Dear colleague,

The spin spectrum of a spin-1 condensate is derived on the assumption that every atom occupies the same spatial mode. Below I drop that assumption and derive the first correction. The dependence on the total spin survives, and so do the population statistics of the singlet, but the whole spectrum is stretched by a factor that is set by the spin-independent interaction. For the model of rubidium that I specify near the end, the stretch is 3.8%.

## The single-mode result

Take an even number $N$ of spin-1 bosons of mass $M$ in a periodic cube of side $L$, with volume $V=L^3$ and density $\rho=N/V$. The model has no magnetic field and no dipolar forces, and its short-range interaction conserves the total spin of a colliding pair. Spins are in units of $\hbar$, with Condon–Shortley phases.

In an s-wave collision the spatial state is symmetric, so the pair spin is $f=0$ or $f=2$, with scattering lengths $a_0$ and $a_2$. The operator $\mathbf F_1\cdot\mathbf F_2=\tfrac12f(f+1)-2$ equals $-2$ and $1$ in these two channels. The contact interaction with strength $4\pi\hbar^2a_f/M$ in each is therefore

$$U=(c_0+c_2\,\mathbf F_1\cdot\mathbf F_2)\,\delta(\mathbf r),\qquad c_0=\frac{4\pi\hbar^2}{M}\,\frac{a_0+2a_2}{3},\qquad c_2=\frac{4\pi\hbar^2}{M}\,\frac{a_2-a_0}{3}.$$

I write $a=(a_0+2a_2)/3$ and take $a>0$. Let $b_{\mathbf km}$ remove an atom of wave vector $\mathbf k$, kinetic energy $\epsilon_k=\tfrac12\hbar^2k^2/M$ and spin projection $m$. With repeated spin indices summed,

$$H=\sum_{\mathbf k}\epsilon_k\,b^\dagger_{\mathbf km}b_{\mathbf km}+\frac12\sum_{\mathbf k,\mathbf p,\mathbf q}\frac{c_0\,\delta_{mm'}\delta_{ll'}+c_2\,\mathbf F_{mm'}\cdot\mathbf F_{ll'}}{V}\,b^\dagger_{\mathbf k+\mathbf q,m}b^\dagger_{\mathbf p-\mathbf q,l}\,b_{\mathbf pl'}b_{\mathbf km'}.\tag{1}$$

The single-mode assumption keeps the term $\mathbf k=\mathbf p=\mathbf q=0$ and discards the rest. Each pair of atoms then contributes $(c_0+c_2\,\mathbf F_i\cdot\mathbf F_j)/V$. With $\mathbf S=\sum_i\mathbf F_i$ and $\mathbf F_i^2=2$ we have $\sum_{i<j}\mathbf F_i\cdot\mathbf F_j=\tfrac12(\mathbf S^2-2N)$. Apart from the constant $\tfrac12c_0N(N-1)/V$, the energy is

$$H_s=\frac{c_2}{V}\,\frac{S(S+1)-2N}{2}.\tag{2}$$

The symmetric spin states of $N$ atoms contain each even $S$ from zero to $N$ once. For $c_2<0$ the lowest level has $S=N$. For $c_2>0$ it is the singlet, proportional to $(b_0^{\dagger2}-2b_1^\dagger b_{-1}^\dagger)^{N/2}|0\rangle$, where $b_m$ belongs to $\mathbf k=0$ and the bracket creates a pair of spin zero.

In a symmetric spin state of total spin $S$, every pair has the same mean value of $\mathbf F_i\cdot\mathbf F_j$, namely

$$x_S=\frac{S(S+1)-2N}{N(N-1)}.\tag{3}$$

This fixes the statistics of the populations $n_m$ in the singlet. Rotational invariance gives $\langle n_m\rangle=N/3$. It also means that a pair has $f=0$ with some probability $P$, and otherwise $f=2$, spread evenly over five states. From $x_0=1-3P$ we get $P=(N+1)/[3(N-1)]$. The state with both atoms in $m=0$ has weight $1/3$ in $f=0$ and $2/3$ in $f=2$, so

$$\langle n_0(n_0-1)\rangle=N(N-1)\left[\frac P3+\frac{2(1-P)}{15}\right]=\frac{N(3N-1)}{15}.$$

Adding $\langle n_0\rangle-\langle n_0\rangle^2$ gives

$$\operatorname{var}(n_0)=\frac{4N(N+3)}{45}.\tag{4}$$

## Where the assumption enters

The assumption did two jobs. It made the spatial state symmetric, which forced the spin state to be symmetric too. It also made the atoms spatially uncorrelated, so that the probability density for two of them to meet was $1/V$. The list of allowed spins and Eqs. (3) and (4) rest on the first job. The coefficient in Eq. (2) rests on the second.

Now let the full Hamiltonian (1) act on a state with all atoms at $\mathbf k=0$. Momentum conservation forbids moving one atom out by itself. The terms with $\mathbf k=\mathbf p=0$ and $\mathbf q\ne0$, however, move two atoms to $\mathbf q$ and $-\mathbf q$, so the single-mode states are not eigenstates. These terms contain $c_0$ as well as $c_2$. The $c_0$ part leaves the spins alone, but it correlates the positions of the atoms and thereby changes the weight with which $c_2$ acts. That effect persists however small $c_2/c_0$ is.

I therefore work to first order in $c_2$, keeping the correlations produced by $c_0$. The problem then separates into a spin part and a spinless part.

## The spin part

Represent the interaction by a bounded, short-range potential $v(r)+w(r)\,\mathbf F_1\cdot\mathbf F_2$, with $v$ repulsive and $w$ weak. At $w=0$ the Hamiltonian does not contain the spins. By the Perron–Frobenius theorem for a real local potential in a finite box, its lowest spatial eigenfunction $\Psi(\mathbf r_1,\dots,\mathbf r_N)$ is nondegenerate and positive. Hence $\Psi$ is unchanged by permutations and by a common translation of the atoms. Bose symmetry then requires the ground states to be

$$\Psi(\mathbf r_1,\dots,\mathbf r_N)\,|S,S_z\rangle,\tag{5}$$

with the same symmetric spin states as before. The first job of the assumption is thus done without it, although $\Psi$ contains many modes.

The states (5) are degenerate at $w=0$. Because $\Psi$ is symmetric, the mean value $\bar w=\langle\Psi|w(r_{ij})|\Psi\rangle$ is the same for all pairs. Within the degenerate set the perturbation is $\bar w\sum_{i<j}\mathbf F_i\cdot\mathbf F_j$, which is diagonal in $S$ and shifts each level by

$$\tfrac12N(N-1)\,x_S\,\bar w.$$

A gas of spinless bosons would have the same first-order shift if its potential were changed from $v$ to $v+x_Sw$. To this order, each spin level is a spinless gas with a potential of its own.

To express this through scattering lengths, let $g[u]$ be $4\pi\hbar^2/M$ times the scattering length of a potential $u$. To first order in $w$, the quantity $g[v+xw]$ is linear in $x$. The two collision channels fix it at two points: it is $c_0+c_2$ at $x=1$ and $c_0-2c_2$ at $x=-2$. Therefore $g[v+xw]=c_0+xc_2$.

I take the gas to be dilute, $\rho a^3\ll1$, and the range of the potential to be short compared with the atomic spacing and the healing length $\hbar/\sqrt{2\rho Mc_0}$. Under these conditions I use Bogoliubov theory, in which the ground-state energy $\mathcal E(g)$ of the spinless gas depends on the potential through $g$. The level $S$ has energy $\mathcal E(c_0)+x_Sc_2\,\mathcal E'(c_0)$, and Eq. (2) is replaced by

$$H_s=\Gamma\,\frac{c_2}{V}\,\frac{S(S+1)-2N}{2},\qquad \Gamma=\frac{V\,\mathcal E'(c_0)}{N(N-1)/2}.\tag{6}$$

The single-mode energy $\mathcal E=\tfrac12(g/V)N(N-1)$ gives $\Gamma=1$, as it should.

The expansion in $c_2$ needs a condition of its own. The perturbation conserves $S$, so levels of different $S$ do not mix, but it can couple a level with $S<N$ to states with spin waves. At $c_2=0$, an atom moved to wave vector $\mathbf k$ in a spin state orthogonal to that of the condensate has no exchange energy and costs $\epsilon_k$. In the $c_2$ term of Eq. (1), the two operators that remove atoms from $\mathbf k=0$ supply a factor of at most $N$, so the amplitude for creating a pair of such atoms is at most of order $|c_2|\rho$. My premise is therefore

$$|c_2|\rho\ll\epsilon_1,\qquad \epsilon_1=\frac{2\pi^2\hbar^2}{ML^2},\tag{7}$$

where $\epsilon_1$ is the lowest nonzero kinetic energy in the box.

## The spinless part

Let $N\gg1$, and let $\beta_{\mathbf k}$ be the annihilation operators of the spinless gas. Eliminate the condensate population through the fixed total $N$, and keep terms quadratic in the operators with $\mathbf k\ne0$. Each pair of modes $(\mathbf k,-\mathbf k)$ then has the Hamiltonian

$$(\epsilon_k+g\rho)\left(\beta^\dagger_{\mathbf k}\beta_{\mathbf k}+\beta^\dagger_{-\mathbf k}\beta_{-\mathbf k}\right)+g\rho\left(\beta^\dagger_{\mathbf k}\beta^\dagger_{-\mathbf k}+\beta_{\mathbf k}\beta_{-\mathbf k}\right).$$

A Bogoliubov transformation gives the excitation energy $E_k=\sqrt{\epsilon_k(\epsilon_k+2\rho g)}$ and the ground-state energy $E_k-\epsilon_k-g\rho$ for the pair.

At large $k$ this energy tends to $-g^2\rho^2/2\epsilon_k$, which is the second-order scattering of two free atoms. That scattering is already contained in the scattering length and must not be counted twice. With a cutoff on $k$, the bare coupling that reproduces $g$ to second order is $g+g^2\int d^3k/[(2\pi)^3\,2\epsilon_k]$. Using it in the leading term, and counting each pair of modes once, we obtain

$$\mathcal E(g)=\frac{g}{V}\,\frac{N(N-1)}{2}+\frac12\sum_{\mathbf k\ne0}\left(E_k-\epsilon_k-g\rho\right)+\frac V2\int\frac{d^3k}{(2\pi)^3}\,\frac{g^2\rho^2}{2\epsilon_k}.\tag{8}$$

The sum and the integral carry the same smooth cutoff, which is removed at the end. In the correction terms I replace $N(N-1)$ by $N^2$. Since $\partial E_k/\partial g=\rho\,\epsilon_k/E_k$, Eq. (6) gives

$$\Gamma-1=\frac1N\left[\sum_{\mathbf k\ne0}\left(\frac{\epsilon_k}{E_k}-1\right)+V\int\frac{d^3k}{(2\pi)^3}\,\frac{c_0\rho}{\epsilon_k}\right],\tag{9}$$

with $E_k$ evaluated at $g=c_0$.

Write $\mathbf k=2\pi\boldsymbol\nu/L$, where $\boldsymbol\nu$ is a vector of integers with length $\nu$, and define

$$\gamma=\frac{c_0\rho}{\epsilon_1}=\frac{2Na}{\pi L}.$$

Then $\epsilon_k/E_k=\nu/\sqrt{\nu^2+2\gamma}$. For $\gamma\gg1$ many modes contribute, and I first replace the sum by an integral. With $\nu=\sqrt{2\gamma}\,y$, the bracket in Eq. (9) becomes

$$B=4\pi(2\gamma)^{3/2}\int_0^\infty\left[\frac{y^3}{\sqrt{1+y^2}}-y^2+\frac12\right]dy.$$

The substitution $y=\sinh\tau$ turns the integral into $\tfrac14\int_0^\infty(3e^{-\tau}-e^{-3\tau})\,d\tau=\tfrac23$. Thus $B=\tfrac{8\pi}{3}(2\gamma)^{3/2}$, and the first correction is

$$\boxed{\;H_s=(1+\eta)\,\frac{c_2}{V}\,\frac{S(S+1)-2N}{2},\qquad \eta=\frac BN=\frac{64}{3\sqrt\pi}\sqrt{\rho a^3}\;}\tag{10}$$

The correction is positive even though repulsion keeps atoms apart, and Eq. (9) shows why. Each term of the sum is negative, which expresses that avoidance. The avoidance of an isolated pair, $-c_0\rho/\epsilon_k$ per mode, is already included in the scattering lengths. In the gas the term is less negative than this, because $(1+2z)^{-1/2}-1>-z$ for $z=c_0\rho/\epsilon_k>0$. Since $1+\eta$ is positive, the order of the levels is unchanged: $S=N$ is lowest for $c_2<0$ and the singlet for $c_2>0$.

## The finite box

Condition (7) reads $|c_2/c_0|\,\gamma\ll1$, so it limits how large $\gamma$ may be. We should therefore evaluate what was lost in replacing the sum by an integral. The summand is a Laplace transform in $\nu^2$:

$$\frac{\nu}{\sqrt{\nu^2+2\gamma}}-1=\int_0^\infty\phi(t)\,e^{-t\nu^2}dt,\qquad \phi(t)=-\gamma e^{-\gamma t}\left[I_0(\gamma t)-I_1(\gamma t)\right],$$

where $I_0$ and $I_1$ are modified Bessel functions. The Gaussian sums over nonzero integer vectors to $\theta(t)^3-1$, with $\theta(t)=\sum_{l=-\infty}^{\infty}e^{-tl^2}$, and it integrates over all space to $(\pi/t)^{3/2}$. Equation (9) is therefore

$$\Gamma=1+\frac{B+D}{N},\qquad D=\int_0^\infty\phi(t)\left[\theta(t)^3-1-\left(\frac\pi t\right)^{3/2}\right]dt.\tag{11}$$

I evaluate $D$ numerically below.

## What happens to the singlet

Let $n_m$ count all atoms with projection $m$, whatever their momentum. It then acts on the spin factor of the state (5) and leaves $\Psi$ alone. The derivation of Eq. (4) used permutation symmetry and $S=0$, both of which that factor retains. To leading order in $c_2$, the results $\langle n_m\rangle=N/3$ and $\operatorname{var}(n_0)=4N(N+3)/45$ therefore stand.

The size of the three fragments does change. The one-body density matrix of the singlet is the spatial density matrix of $\Psi$ times one third of the unit matrix in spin. Translation invariance makes it diagonal in $\mathbf k$. Its three large eigenvalues are $N(1-d)/3$, where $d$ is the fraction of atoms outside $\mathbf k=0$.

By the Hellmann–Feynman theorem, differentiating the ground-state energy of a pair of modes with respect to $\epsilon_k$ gives their combined occupation. Each mode thus holds $\tfrac12[(\epsilon_k+c_0\rho)/E_k-1]$ atoms. With the sum replaced by an integral and the same substitutions as before,

$$d=\frac{4\pi(2\gamma)^{3/2}}{N}\int_0^\infty\frac{e^{-\tau}-e^{-3\tau}}{8}\,d\tau=\frac{\pi(2\gamma)^{3/2}}{3N}=\frac\eta8.\tag{12}$$

If you judged the single-mode spectrum by the fraction of atoms that leave the mode, you would underestimate its relative error by a factor of eight.

## The size of the correction

For a model of rubidium in $F=1$, I take the mass as 87 amu and assume $c_2/c_0$ = −0.005. I also assume a mean scattering length $a$ = 5 nm, a box side $L$ = 5 μm and $N$ = 10000 atoms. The numbers that follow belong to this model.

The density is 8.0 × 10¹³ cm$^{-3}$, and $\rho a^3$ = 1.0 × 10⁻⁵. The three energy scales are $c_0\rho/h$ = 584 Hz, $\epsilon_1/h$ = 91.7 Hz and $|c_2|\rho/h$ = 2.92 Hz. Hence $\gamma$ = 6.37, while $|c_2|\rho/\epsilon_1$ = 0.032. The spin-independent interaction exceeds the lowest kinetic energy, while the spin-dependent one is less than a twentieth of it, in keeping with condition (7).

Equation (10) gives $\eta$ = 3.8%, which is 7.6 times $|c_2/c_0|$. In Eq. (11), $B$ = 381 and $D$ = 0.92. The finite box thus changes the correction by less than one part in a hundred, and I omit $D$ from here on.

The next order in $c_2$ can be found directly for the ground level. With $S=N$ every pair has $f=2$, so this level is a spinless gas with coupling $c_0+c_2$, without any expansion. Since $\eta\propto c_0^{3/2}$, the correction to $\mathcal E(g)$ scales as $g^{5/2}$, and

$$\mathcal E(c_0+c_2)-\mathcal E(c_0)=\frac{c_2}{V}\,\frac{N(N-1)}{2}\left[1+\eta+\frac34\,\frac{c_2}{c_0}\,\eta+\dots\right].$$

The last term shown is −1.4 × 10⁻⁴, also less than a hundredth of $\eta$ in magnitude.

Because $c_2<0$, the singlet is the highest of the levels (10). Equation (12) gives $d$ = 0.48%, so each of its three fragments falls from 3333 to 3317 atoms. The standard deviation of $n_0$ remains 0.298 times $N$.

At the bottom of the spectrum, the interval between $S=N$ and $S=N-2$ is

$$\Delta=(1+\eta)\,\Delta_1,\qquad \Delta_1=\frac{|c_2|(2N-1)}{V},$$

where $\Delta_1$ is the single-mode value. The table gives both for the same box, with two further assumed atom numbers.

| $N$ | $\gamma$ | $\lvert c_2\rvert\rho/\epsilon_1$ | $\eta$ (%) | $\Delta_1/h$ (Hz) | $\Delta/h$ (Hz) |
|---|---|---|---|---|---|
| 5000 | 3.18 | 0.016 | 2.7 | 2.92 | 3.00 |
| 10000 | 6.37 | 0.032 | 3.8 | 5.84 | 6.06 |
| 20000 | 12.7 | 0.064 | 5.4 | 11.7 | 12.3 |

These values rest on the premises used above: a uniform periodic box at zero field, short-range forces, $N\gg1$, $\gamma\gg1$, first order in $c_2$ under condition (7), and first order in $\sqrt{\rho a^3}$.

Within those premises, ratios of spin intervals at fixed $N$ cannot reveal the correction, since all intervals share the factor $1+\eta$. If you converted an interval into $a_2-a_0$ with Eq. (2), you would overestimate its magnitude by that factor, which is 3.8% too much at $N$ = 10000. The dependence on atom number separates the two effects. At fixed volume, $\Delta/(2N-1)$ is linear in $\sqrt N$; its extrapolated intercept is $|c_2|/V$, and the ratio of slope to intercept is $\tfrac{64}{3}\sqrt{a^3/\pi V}$.

The atom number is varied in the plot, which shows $\Delta/[(2N-1)h]$ against $\sqrt N$ at fixed $L$ = 5 μm, $a$ = 5 nm and $c_2/c_0$ = −0.005. The single-mode value of Eq. (2) stays at 0.292 mHz, while the stretched value of Eq. (10) rises linearly from that intercept and lies 3.8% above it at the marked $N$ = 10000. The left part of the rising line is only an extrapolation, since I assumed $\gamma\gg1$ and $\gamma$ falls to one at $\sqrt N$ = 40.

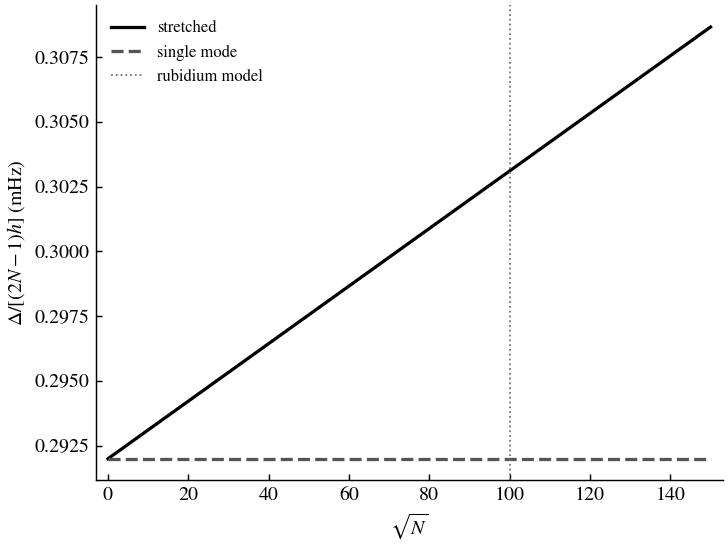

With best regards